Dear Marta,

Before hydrogen enters your vertical furnace tube, cycles of pumping and argon filling must dilute the air inside. The six problems below derive how much impurity is left after n cycles and the floor under it, and then fix the cycles for your anneal.

The premises are these. The gas is ideal, and its composition is uniform at the end of each pumpdown and each fill. The pump removes all species in proportion to their mole fractions, and nothing flows back from it. The temperature may vary along the tube, but the profile is the same at the end of every pumpdown and every fill. The walls release impurity during the fill, which runs from closing the pump valve to reaching the fill pressure; their release during pumpdown is set to zero.

As impurity I count the original air, all gas released by the walls, and the foreign gas in the argon supply. Its mole fraction is x₀ at the start and xₙ at the end of the n-th fill. The supply carries the fraction xs < 1. Each cycle pumps to the total pressure PL and fills to the total pressure PH, with r = PL/PH and 0 < r < 1.

PROBLEM 1. ONE CYCLE

During one fill the walls release an amount of impurity equal to g times the full charge, where 0 ≤ g < 1 − r. Find xₙ₊₁ from xₙ.

Solution. At pressure P the tube holds the amount N = KP, where K is the integral of dV/(RT) over the tube volume, R is the gas constant and T the local temperature. The profile is the same at both ends of the fill, so K is too. The full charge is therefore NH = K·PH, and the pumped tube holds r·NH.

Pumping leaves the composition unchanged, so the remaining gas contains r·xₙ·NH of impurity. The walls add g·NH. Since the total must end at NH, the supply provides (1 − r − g)·NH, of which the fraction xs is impurity. Adding the three contributions and dividing by NH gives

xₙ₊₁ = r·xₙ + g + (1 − r − g)·xs.   (1)

The pressure before pumpdown does not enter. The first cycle may therefore start from any pressure above PL, with x₀ as its composition.

PROBLEM 2. MANY CYCLES

Keep r, g and xs the same in every cycle. Find the composition that a cycle leaves unchanged, and then xₙ.

Solution. Call the unchanged composition xf. Putting xₙ = xₙ₊₁ = xf in (1) gives (1 − r)·xf = g + (1 − r − g)·xs, so

xf = xs + g·(1 − xs)/(1 − r).   (2)

This has a direct meaning. The numerator g + (1 − r − g)·xs counts the impurity that enters during a fill, and 1 − r counts all the gas that enters. The floor is thus the mole fraction of impurity in the combined inflow from supply and walls.

Subtracting the equation for xf from (1) leaves xₙ₊₁ − xf = r·(xₙ − xf). Each cycle multiplies the distance from the floor by r, and after n cycles

xₙ = xf + (x₀ − xf)·rⁿ.   (3)

Because 0 < r < 1, the last term tends to zero as n grows. If x₀ > xf, that term is positive at every n, and xₙ stays above the floor.

PROBLEM 3. DEEPER PUMPING AT FIXED RELEASE

Suppose you lower PL while PH, g and xs stay fixed, with g > 0. How far can the floor fall?

Solution. Differentiating (2) with respect to r gives

dxf/dr = g·(1 − xs)/(1 − r)² > 0.

A smaller r lowers the floor. As r → 0 the floor tends to xs + g·(1 − xs), and since xf increases with r, it lies above this value for every r > 0. Deeper pumping removes more of the old gas, but the impurity brought in by the next fill remains.

PROBLEM 4. THE NUMBER OF CYCLES

You require xₙ ≤ xt, with xf < xt < x₀. How many cycles are needed?

Solution. Equation (3) turns the requirement into rⁿ ≤ (xt − xf)/(x₀ − xf). Both sides are positive, so we may take logarithms. Dividing by ln r, which is negative, reverses the inequality:

n ≥ ln[(x₀ − xf)/(xt − xf)] / ln(1/r).   (4)

The answer is the smallest whole number that satisfies (4). As xt approaches xf from above, the right side grows without bound. For x₀ > xf and xt ≤ xf, no number of cycles suffices.

PROBLEM 5. THE FLOOR FROM TWO RATES

Close all valves on the pumped tube, hold the temperature profile, and let the pressure rise at the rate β from wall release alone. Assume that the walls release the same amount per unit time during a fill. Let F be the mean rate at which the total pressure rises during the fill, with β < F. Express the floor through β and F.

Solution. The closed tube gains the amount K·β per unit time. A fill lasts t = (PH − PL)/F, so the walls release K·β·t. Dividing by the full charge K·PH gives

g = β·t/PH = (β/F)·(1 − r).

Inserting this in (2) cancels the factor 1 − r:

xf = xs + (β/F)·(1 − xs).   (5)

At fixed β, F and xs, the floor depends on neither PL nor PH. This agrees with Problem 3, where g was fixed: here a deeper pumpdown lengthens the fill, and the walls release more during it. The pressure ratio sets how fast you approach the floor, and the fill rate sets where the floor lies.

PROBLEM 6. YOUR FURNACE TUBE

The tube starts full of air, so x₀ = 1. You fill to PH = 80 kPa at F = 600 Pa/s. For the model tube I assume a wall-release rate β = 0.001 Pa/s and a supply impurity of 1 ppm, where ppm means parts per million by amount.

(a) How many cycles bring the impurity to 5 ppm or less if you pump to 0.8 kPa? How many if you pump to 8 kPa?

(b) What must change if the limit is tightened to 2 ppm?

Solution to (a). Equation (5) puts the floor at 2.67 ppm for both pumping depths. This is below the limit, so (4) applies.

Pumping to 0.8 kPa gives r = 0.0100. The right side of (4) is 2.82, which calls for 3 cycles. Applying (1) step by step gives

after cycle 1: 1.00 × 10⁴ ppm
after cycle 2: 103 ppm
after cycle 3: 3.67 ppm

Pumping to 8 kPa gives r = 0.100. The right side of (4) is now 5.63, which calls for 6 cycles and ends at 3.67 ppm. The final values agree because the deeper ratio is the square of the shallower one: two shallow cycles reduce the distance from the floor by the same factor as one deep cycle.

Equation (3) is plotted here for pumping to 0.8 kPa and to 8 kPa, with x₀ = 1, PH = 80 kPa, F = 600 Pa/s, β = 0.001 Pa/s and xs = 1 ppm held fixed; only whole values of n are actual cycles. Both curves cross the limit of 5 ppm and level off at the same floor, but the deeper pumpdown gets there in half as many cycles.

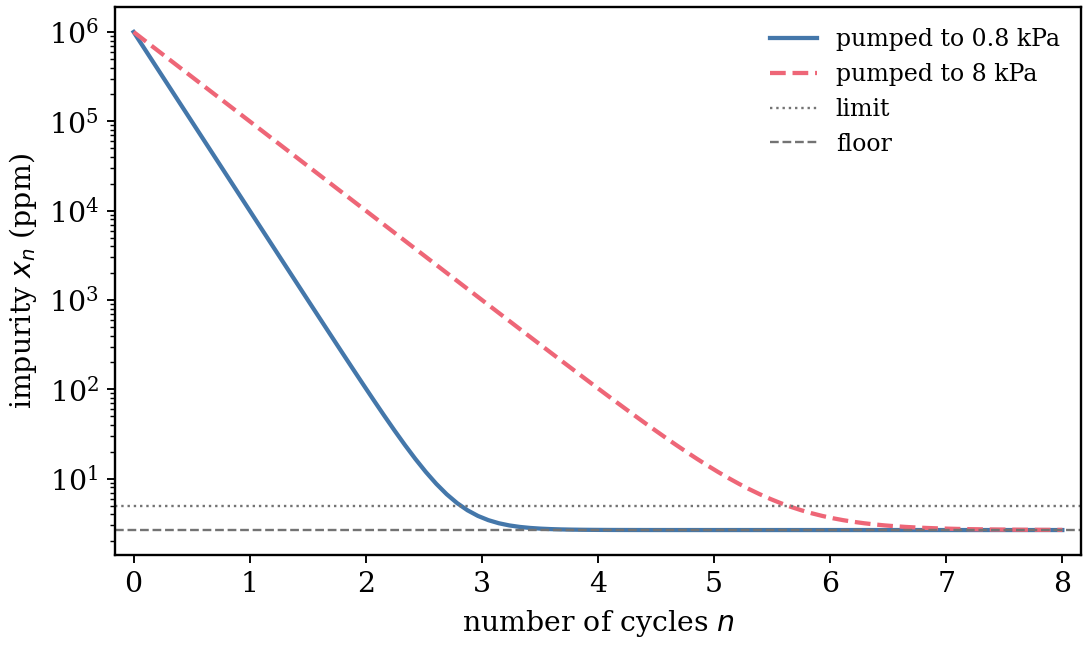

Solution to (b). The new limit lies below the floor of 2.67 ppm. By Problem 2, further cycles at the old fill rate cannot meet it, and by (5) neither can deeper pumping at that rate. The floor itself has to come down. Requiring xf < xt in (5) gives

F > β·(1 − xs)/(xt − xs),

which is 1000 Pa/s here.

Choose F = 2000 Pa/s and keep the pumpdown to 0.8 kPa. Each fill then takes 39.6 s instead of 132 s, and the floor drops to 1.50 ppm. Equation (4) gives 3.15, so 4 cycles are needed, and the last one ends at 1.51 ppm.

These values hold for the model tube at the end of the last fill. To use them for your own tube, replace the assumed β by the pressure rise you measure with all valves closed, and the assumed xs by the impurity of your argon supply. Equation (5) then tells you whether your limit can be reached at the chosen fill rate, and (4) tells you how many cycles it takes.